Dear colleague,

Defect dipoles that settle in one polarisation state of a ferroelectric, and cannot follow a fast reversal, shift its hysteresis loop along the field axis. I derive this internal bias field for you as a worked problem on a model of Mn-doped BaTiO₃.

## Problem

You have a single-domain plate of thickness $d$ = 0.1 mm at $T$ = 300 K, with its polar axis $z$ normal to the electrodes. Manganese occupies a fraction $x$ = 0.3 % of the Ti sites. The tetragonal cell contains one Ti site and has $a$ = 3.994 Å and $c$ = 4.034 Å (compiled values for 300 K, listed by Wikipedia). A positive field $E$ points along $+z$, and the voltage $V=Ed$ carries the same sign.

I ask you to accept three premises. Their parameters are assumed, so the fields, voltages and times below belong to the model.

1. **Host.** The polarisation is $P=sP_s$ with $s=\pm1$ and an assumed $P_s$ = 0.25 C/m². Without defects and field the two states have the same free energy. The plate switches as soon as switching lowers its free energy density by $2P_sE_c$, with an assumed coercive field $E_c$ = 8 kV/cm that does not depend on $x$. The electrodes screen the polarisation charge completely, so $E=0$ when they are shorted.

2. **Defects.** Each Mn ion binds one oxygen vacancy, which occupies one of the six corners of the surrounding oxygen octahedron. I label the two corners on the polar axis $n=+1$ and $n=-1$, and the four equatorial corners $n=0$. These dipoles are independent of each other, do not couple directly to $E$, and add nothing to $P$. Their site energies are
$$\varepsilon_i=-sWn_i ,$$
that is $-W$, $+W$ and four zeros, with an assumed $W$ = 40 meV.

3. **Hopping.** A vacancy jumps from corner $i$ to each of its four adjacent corners $j$ at the rate
$$k_{i\to j}=\Gamma\exp\!\left(-\frac{\varepsilon_j-\varepsilon_i}{2k_BT}\right),$$
where $k_B$ is Boltzmann's constant and the assumed rate constant is $\Gamma$ = 1 × 10⁻⁵ s⁻¹.

You age the shorted plate in the state $s=+1$ until the dipoles are in equilibrium. You then record a loop so quickly that the site occupations stay frozen.

**(a)** Find the defect density and the occupations after ageing.

**(b)** Derive the internal bias field $E_b$ and evaluate it.

**(c)** Find the two switching voltages, and the Mn fraction at which the reversed state ceases to survive at zero voltage.

**(d)** Find a measuring time within which hopping changes $E_b$ by no more than 1 %. What becomes of $E_b$ if you hold the reversed state until equilibrium returns?

## Solution

### (a) The aged occupations

The cell volume is $a^2c$ = 6.435 × 10⁻²⁹ m³. With one dipole per Mn ion, the defect density is

$N=x/(a^2c)$ = 4.66 × 10²⁵ m⁻³.

The rates obey detailed balance, $k_{i\to j}/k_{j\to i}=\exp[-(\varepsilon_j-\varepsilon_i)/k_BT]$, and the jumps connect all six corners. Ageing therefore ends in the Boltzmann distribution. With $w=W/k_BT$, the partition function of one dipole is

$$Z=e^{w}+e^{-w}+4=2(\cosh w+2).$$

For $s=+1$ the probabilities of the corner $n=+1$, of the corner $n=-1$ and of each equatorial corner are

$$p_+=\frac{e^{w}}{Z},\qquad p_-=\frac{e^{-w}}{Z},\qquad p_0=\frac1Z .$$

I define the alignment as $m=\sum_i p_in_i=p_+-p_-$. Its aged value is

$$m_0=\frac{\sinh w}{\cosh w+2}. \tag{1}$$

The equatorial corners contribute nothing to the numerator, but they take part in the normalisation and give the 2 in the denominator.

At your temperature $k_BT$ = 25.85 meV, so $w$ = 40 meV / 25.85 meV = 1.547 and $Z$ = 8.911. The occupations are:

| Corner | Number of corners | Energy for $s=+1$ | Probability per corner |
|---|---|---|---|
| $n=+1$ | 1 | $-W$ | 0.5273 |
| $n=0$ | 4 | $0$ | 0.1122 |
| $n=-1$ | 1 | $+W$ | 0.0239 |

They give $m_0$ = 0.5034.

### (b) The bias field

For given occupations the mean energy of a dipole is $\sum_i p_i\varepsilon_i=-sWm$, and its entropy is $\sigma=-k_B\sum_i p_i\ln p_i$. The free energy density of the plate in the field $E$ is then

$$g(s)=g_0-sP_sE-sNWm-NT\sigma ,$$

where the host term $g_0$ does not depend on $s$.

A fast reversal changes the sign of $s$ and leaves every $p_i$ as it was. The entropy term is thus the same before and after, and it cancels from the difference:

$$g(-1)-g(+1)=2P_sE+2NWm=2P_s\,(E+E_b). \tag{2}$$

The last equality defines $E_b=NWm/P_s$: the frozen dipoles act on the polarisation as an additional field $E_b$ would. The factor 2 appears in both terms, because the polarisation changes by $2P_s$ and the energy of an axial dipole changes by $2W$. Inserting the aged alignment (1) gives

$$\boxed{E_b=\frac{NW}{P_s}\,\frac{\sinh w}{\cosh w+2}} \tag{3}$$

under premises 1 to 3, for complete ageing and frozen occupations. The field is positive, so it points along the polarisation in which you aged the plate.

For the numbers, $W$ = 6.41 × 10⁻²¹ J, and

$NW$ = (4.66 × 10²⁵ m⁻³)(6.41 × 10⁻²¹ J) = 2.99 × 10⁵ J/m³.

Since 1 J/C = 1 V, division by the polarisation yields a field:

$NW/P_s$ = (2.99 × 10⁵ J/m³)/(0.25 C/m²) = 1.20 × 10⁶ V/m.

Multiplying by $m_0$, you obtain

$E_b$ = 6.02 × 10⁵ V/m = **6.02 kV/cm**.

Equation (3) has two limits. For $w\to\infty$ all dipoles occupy the favoured corner, $m_0\to1$, and $E_b$ tends to $NW/P_s$. For small $w$ the cubic term of the expansion cancels, leaving $m_0=w/3-w^5/540+\dots$, so that to leading order

$$E_b\simeq\frac{NW^2}{3k_BT\,P_s}.$$

With our data this form gives 6.16 kV/cm, which exceeds the value from (3) by 2.5 %.

The bias field grows as $W^2$ while the dipoles are weakly aligned and only as $W$ once they saturate, as you can see where I plot (3) and its two limits against $W$ on logarithmic axes, at fixed $T$ = 300 K, $x$ = 0.3 % and $P_s$ = 0.25 C/m². The full result lies below both limiting forms, which cross at $W=3k_BT$ = 77.6 meV. Our assumed $W$ = 40 meV falls on the quadratic side of this crossover.

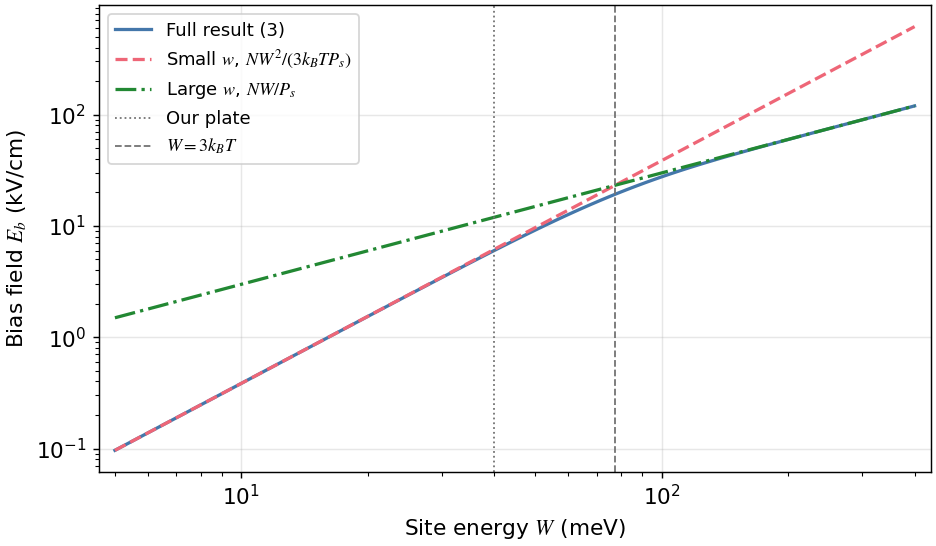

### (c) Switching voltages and retention

By premise 1 and equation (2), the plate switches from $s=+1$ to $s=-1$ when $E+E_b=-E_c$, and back when $E+E_b=+E_c$. The switching fields are

$$E_\downarrow=-E_c-E_b,\qquad E_\uparrow=E_c-E_b .$$

Their values, and the voltages across your plate, are

$E_\downarrow$ = −14.0 kV/cm, $V_\downarrow=E_\downarrow d$ = **−140 V**,

$E_\uparrow$ = 1.98 kV/cm, $V_\uparrow=E_\uparrow d$ = **19.8 V**.

The loop keeps its width $2E_c$, and its centre moves to $E=-E_b$, or −60.2 V. You can therefore read the bias from the two switching voltages as

$$E_b=-\frac{V_\uparrow+V_\downarrow}{2d}.$$

The reversed state $s=-1$ survives the return to zero voltage if $E_\uparrow>0$, that is, if $E_b<E_c$. Our plate meets this condition. Because the dipoles are independent, $m_0$ does not depend on $x$, and $E_b$ is proportional to $x$. It reaches $E_c$ at

$$x_c=x\,\frac{E_c}{E_b}=\frac{a^2c\,P_sE_c}{Wm_0},$$

which gives $x_c$ = **0.399 %**. In a fully aged model plate with $x\ge x_c$, a bit that you write quickly against the ageing direction switches back when you remove the voltage.

### (d) How fast the loop must be

A jump from $i$ to $j$ changes the label of a dipole by $n_j-n_i$, so

$$\frac{dm}{dt}=\sum_i p_i\sum_{j\ \mathrm{adjacent\ to}\ i}k_{i\to j}\,(n_j-n_i).$$

The two axial corners are not adjacent. Every jump therefore has $|n_j-n_i|\le1$ and $|\varepsilon_j-\varepsilon_i|\le W$, and its rate is at most $\Gamma e^{w/2}$ for either sign of $s$. Each corner has four neighbours and the $p_i$ sum to 1, whence

$$\left|\frac{dm}{dt}\right|\le4\Gamma e^{w/2}.$$

Since $E_b$ is proportional to $m$, its relative change after a time $t$ is at most $4\Gamma e^{w/2}t/m_0$, whatever sequence of reversals you apply. To keep this change within a fraction $\delta$, it suffices that

$$t\le t_\delta=\frac{\delta\,m_0}{4\Gamma e^{w/2}} .$$

Here $4\Gamma e^{w/2}$ = 8.67 × 10⁻⁵ s⁻¹, and $\delta$ = 1 % gives $t_\delta$ = **58.1 s**.

If you instead hold the plate at $s=-1$ until equilibrium returns, the Boltzmann distribution is restored with $p_+$ and $p_-$ exchanged. The entropy ends at its former value, while the defect energy density falls from $+NWm_0$ to $-NWm_0$, a drop of $2NWm_0=2P_sE_b$ = 3.01 × 10⁵ J/m³ with $E_b$ from (3). The alignment is now $-m_0$ and the bias field is −6.02 kV/cm, so your next fast loop is centred at +60.2 V.